\section*{Final density of nuclei set by nucleation against lateral growth}

\textbf{Problem.} During atomic layer deposition, nuclei form at a rate $J$ per unit bare area per cycle and grow as hemispheres whose radius increases by $g$ per cycle. Derive the density of nuclei that have formed by the time the substrate is covered. Evaluate it, together with the number of cycles needed for closure, for a model of Pt on Al$_2$O$_3$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[(P1)] The substrate is a uniform, unbounded plane that is bare at the start. The cycle number $n \ge 0$ is dimensionless and is treated as a continuous variable. Thus $J$ has the dimension of an inverse area and $g$ that of a length. Step 7 bounds the effect of counting whole cycles instead.

\item[(P2)] A bare element of area $dA$ receives a nucleus during $dn$ with probability $J\,dA\,dn$, independently of other elements and of earlier events. The rate $J>0$ is constant. No nucleus forms on covered area, and nothing other than covering removes area from nucleation.

\item[(P3)] A nucleus born at the point $\mathbf{x}'$ in cycle $n'$ starts with zero size. At cycle $n$ it is a hemisphere centred on $\mathbf{x}'$ with radius $g(n-n')$, where $g>0$ is constant. Its footprint on the substrate is a disc of the same radius.

\item[(P4)] Nuclei do not move, dissolve or change shape on contact. The deposit is the union of the hemispheres, and the covered part of the substrate is the union of their footprints.
\end{enumerate}

Let $S(n)$ be the probability that a given point of the substrate is bare at cycle $n$. By (P1) it is the same for all points, so it is also the mean bare fraction of the area. The coverage is $\theta = 1-S$.

Let $N(n)$ be the mean number of nuclei born up to cycle $n$ per unit of total substrate area. A nucleus remains counted after it has touched its neighbours, so $N$ counts nucleation centres and not separate islands. The quantity sought is $N_\infty=\lim_{n\to\infty}N(n)$.

\subsection*{Step 1. Rate equation for the density}

A region of area $A$ has the mean bare area $A\,S(n)$. By (P2) it gains on average $J A\,S(n)\,dn$ nuclei during $dn$. Dividing by $A\,dn$ gives
\begin{equation}\label{eq:rate}
\frac{dN}{dn}=J\,S(n),\qquad N(0)=0 .
\end{equation}
It remains to find $S(n)$. This must allow for the overlap of footprints and for the dependence of each birth on the area that earlier nuclei have left bare.

\subsection*{Step 2. Replacing nuclei by independent attempts}

Let nucleation \emph{attempts} fall independently on the whole plane, bare or covered, at the rate $J$ per unit area per cycle. They form a Poisson process in position and cycle number. An attempt that lands on bare area is a real nucleus, and one that lands on covered area is called a phantom. The real nuclei then obey (P2).

Now give each phantom a disc that grows by the rule (P3). We show that these discs add nothing to the covered area. A phantom born at $(\mathbf{x}_2,n_2)$ lies, by definition, in the footprint of a real nucleus born at some $(\mathbf{x}_1,n_1)$ with $n_1<n_2$:
\begin{equation}\label{eq:phantom}
|\mathbf{x}_2-\mathbf{x}_1|\le g\,(n_2-n_1).
\end{equation}
Take any point $\mathbf{y}$ in the phantom's disc at a later cycle $n$, so that $|\mathbf{y}-\mathbf{x}_2|\le g(n-n_2)$. The triangle inequality and Eq.~\eqref{eq:phantom} give
\begin{equation}\label{eq:triangle}
|\mathbf{y}-\mathbf{x}_1|\le|\mathbf{y}-\mathbf{x}_2|+|\mathbf{x}_2-\mathbf{x}_1|
\le g\,(n-n_2)+g\,(n_2-n_1)=g\,(n-n_1).
\end{equation}
Hence $\mathbf{y}$ also lies in the footprint of the real nucleus. The step uses the premise that all radii grow at the same rate.

The union of the discs of all attempts therefore equals the union of the real footprints. We may calculate $S(n)$ from the attempts, which are mutually independent.

\subsection*{Step 3. Mean number of attempts that reach a point}

Fix a point $\mathbf{y}$ and a cycle $n$. An attempt at $(\mathbf{x}',n')$ covers $\mathbf{y}$ at cycle $n$ precisely when
\begin{equation}\label{eq:cone}
|\mathbf{x}'-\mathbf{y}|\le g\,(n-n'),\qquad 0\le n'\le n .
\end{equation}
These conditions define a cone in the space of position and cycle number. Its cross-section at $n'$ has the area $\pi g^2(n-n')^2$. The mean number of attempts in the cone is $J$ times its volume:
\begin{equation}\label{eq:Lambda}
\Lambda(n)=J\int_0^n \pi g^2\,(n-n')^2\,dn'=\frac{\pi}{3}\,J g^2 n^3 .
\end{equation}

\subsection*{Step 4. The bare fraction}

By Step 2, the point $\mathbf{y}$ is bare precisely when the cone contains no attempt. Divide the cone into $M$ cells of equal volume. For large $M$ each cell is empty with probability $1-\Lambda/M$, to first order in $1/M$. The cells are independent, so their probabilities multiply:
\begin{equation}\label{eq:void}
S=\lim_{M\to\infty}\left(1-\frac{\Lambda}{M}\right)^{M}=e^{-\Lambda}.
\end{equation}
Inserting Eq.~\eqref{eq:Lambda} gives the Kolmogorov--Johnson--Mehl--Avrami law for constant nucleation and growth in a plane,
\begin{equation}\label{eq:S}
S(n)=\exp\left[-\left(\frac{n}{n_0}\right)^{3}\right],\qquad
n_0=\left(\frac{3}{\pi J g^2}\right)^{1/3}.
\end{equation}
Here $n_0$ is the number of cycles after which the bare fraction has fallen to $1/e$.

\subsection*{Step 5. Integration of the rate equation}

Equations \eqref{eq:rate} and \eqref{eq:S} give
\begin{equation}\label{eq:Nint}
N(n)=J\int_0^n \exp\left[-\left(\frac{n'}{n_0}\right)^{3}\right]dn' .
\end{equation}
The factor $S$ under the integral is the probability that an attempt lands on bare area, so phantoms are not counted in $N$.

Substitute $u=(n'/n_0)^3$, for which $n'=n_0u^{1/3}$ and $dn'=\tfrac13 n_0u^{-2/3}\,du$. Then
\begin{equation}\label{eq:Nn}
N(n)=\frac{Jn_0}{3}\int_0^{(n/n_0)^3}u^{-2/3}e^{-u}\,du
=\frac{Jn_0}{3}\,\gamma\!\left(\tfrac13,(n/n_0)^3\right),
\end{equation}
where $\gamma(s,z)=\int_0^z u^{s-1}e^{-u}\,du$ is the lower incomplete gamma function. As $z\to\infty$ it tends to $\Gamma(s)$. The recurrence $\Gamma(s+1)=s\,\Gamma(s)$ gives $\tfrac13\Gamma(\tfrac13)=\Gamma(\tfrac43)$, and therefore
\begin{equation}\label{eq:Nn0}
N_\infty=\Gamma\!\left(\tfrac43\right)J\,n_0 .
\end{equation}
The final density thus equals the density of attempts made in $\Gamma(\tfrac43)\,n_0$ cycles.

From Eq.~\eqref{eq:S}, $Jn_0=(3/\pi)^{1/3}J^{2/3}g^{-2/3}$. The required result is
\begin{equation}\label{eq:result}
\boxed{\,N_\infty=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{J}{g}\right)^{2/3}\,}
\end{equation}
with the numerical prefactor $\Gamma(\tfrac43)(3/\pi)^{1/3}\approx 0.879$. It holds under (P1)--(P4).

The ratio $J/g$ is an inverse volume, so its power $2/3$ is an inverse area, as required. The exponent is less than one because faster nucleation also shortens the time available for it. Multiplying $J$ by $8$ at fixed $g$ halves $n_0$ and so multiplies $N_\infty$ by $4$. Multiplying $J$ and $g$ by a common factor divides $n_0$ by that factor and leaves $N_\infty$ unchanged.

\subsection*{Step 6. Relation to film closure}

Since $S(n)>0$ at every finite $n$, closure is defined by a chosen coverage $\theta<1$. Solving $1-\theta=S(n)$ with Eq.~\eqref{eq:S} gives the cycle at which this coverage is reached:
\begin{equation}\label{eq:ntheta}
n_\theta=n_0\left[\ln\frac{1}{1-\theta}\right]^{1/3}.
\end{equation}
By Eqs.~\eqref{eq:Nn} and \eqref{eq:Nn0}, the fraction of the final nuclei already born at that cycle is
\begin{equation}\label{eq:fraction}
\frac{N(n_\theta)}{N_\infty}=\frac{\gamma\!\left(\tfrac13,\,-\ln(1-\theta)\right)}{\Gamma(\tfrac13)} ,
\end{equation}
which depends on neither $J$ nor $g$. At $\theta=\tfrac12$ it is $84.8$\,\%.

No hemisphere is older than $n_\theta$ cycles, so the height of the deposit is at most $h_\theta=g\,n_\theta$. Using $Jg^2n_0^3=3/\pi$ with Eqs.~\eqref{eq:Nn0} and \eqref{eq:ntheta}, we obtain
\begin{equation}\label{eq:height}
N_\infty h_\theta^2=\frac{3}{\pi}\,\Gamma\!\left(\tfrac43\right)\left[\ln\frac{1}{1-\theta}\right]^{2/3}.
\end{equation}
Define the spacing $\ell=N_\infty^{-1/2}$ as the side of a square whose area is the mean area per nucleus. At fixed $\theta$, Eq.~\eqref{eq:height} makes $h_\theta$ proportional to $\ell$, and both scale as $(g/J)^{1/3}$.

\subsection*{Step 7. Effect of counting whole cycles}

Replace the continuous $n$ by the following rule. Each cycle first places independent attempts with mean density $J$ and then increases every radius by $g$. The argument of Step 2 still applies, because a phantom and the nucleus that covers it gain the same radius in each cycle.

After $m$ cycles the discs have the radii $g,2g,\dots,mg$. The mean number that cover a given point is
\begin{equation}\label{eq:Lm}
\Lambda_m=\pi Jg^2\sum_{j=1}^{m}j^2=\frac{m\,(m+\tfrac12)\,(m+1)}{n_0^3}.
\end{equation}
Cycle $m+1$ adds the density $Je^{-\Lambda_m}$ of real nuclei, so the final density is
\begin{equation}\label{eq:Nd}
N_\infty^{\mathrm{d}}=J\sum_{m=0}^{\infty}e^{-\Lambda_m}.
\end{equation}

Because $m^3\le m(m+\tfrac12)(m+1)\le(m+1)^3$, the term $e^{-\Lambda_m}$ lies between $S(m+1)$ and $S(m)$, with $S$ given by Eq.~\eqref{eq:S}. The integral $\int_m^{m+1}S\,dn$ lies in the same interval, because $S$ decreases. The term and the integral therefore differ by at most $S(m)-S(m+1)$. Summed over $m$, these bounds telescope to $S(0)=1$. Hence $|N_\infty^{\mathrm{d}}-N_\infty|\le J$, and by Eq.~\eqref{eq:Nn0}
\begin{equation}\label{eq:bound}
\frac{|N_\infty^{\mathrm{d}}-N_\infty|}{N_\infty}\le\frac{1}{\Gamma(\tfrac43)\,n_0}.
\end{equation}
Equation \eqref{eq:result} thus also describes deposition in whole cycles when $n_0\gg1$, that is, when $Jg^2\ll1$.

\subsection*{Numerical illustration: Pt on Al$_2$O$_3$}

Take the given nucleation rate $J=1.0 \times 10^{11}\ \mathrm{cm^{-2}}$ per cycle and an assumed radial growth of $g=0.05$~nm per cycle. The numbers below belong to the model (P1)--(P4) with this assumed $g$; they are not measured properties of Pt on Al$_2$O$_3$.

The dimensionless combination of the two rates is $Jg^2=2.5 \times 10^{-6}$, and Eq.~\eqref{eq:S} gives $n_0=72.6$ cycles. With $J/g=2.0 \times 10^{19}\ \mathrm{cm^{-3}}$, Eq.~\eqref{eq:result} gives
\begin{equation}\label{eq:number}
N_\infty=6.48 \times 10^{12}\ \mathrm{cm^{-2}},\qquad \ell=3.93\ \mathrm{nm}.
\end{equation}
This is the density of attempts made in $64.8$ cycles. By Eq.~\eqref{eq:bound}, counting whole cycles changes it by at most $1.5$\,\%. Numerical summation of Eq.~\eqref{eq:Nd} gives a relative change of $2.4 \times 10^{-5}$, within that bound.

By Eq.~\eqref{eq:ntheta}, half of the substrate is covered after $64.2$ cycles, and the closure criterion $\theta=0.99$ is met after $121$ cycles. At closure the deposit is at most $h_\theta=6.04$~nm high, and by Eq.~\eqref{eq:fraction} $99.9$\,\% of the final $6.48 \times 10^{12}$ nuclei per cm$^2$ have been born.

Compared with the coverage $\theta(n)$, the fraction $N(n)/N_\infty$ of nuclei already born rises much earlier, as the plot of both against the cycle number shows for $J=1.0 \times 10^{11}\ \mathrm{cm^{-2}}$ and $g=0.05$~nm per cycle. The density at first grows linearly, as $Jn$, whereas the coverage starts only as $(n/n_0)^3$. By half coverage $84.8$\,\% of the nuclei have formed, so the remaining cycles up to closure mainly enlarge nuclei that already exist.

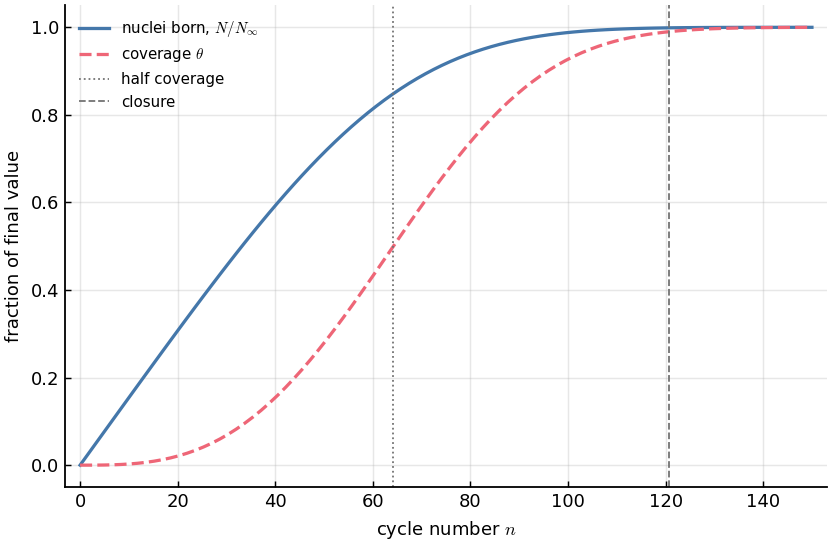

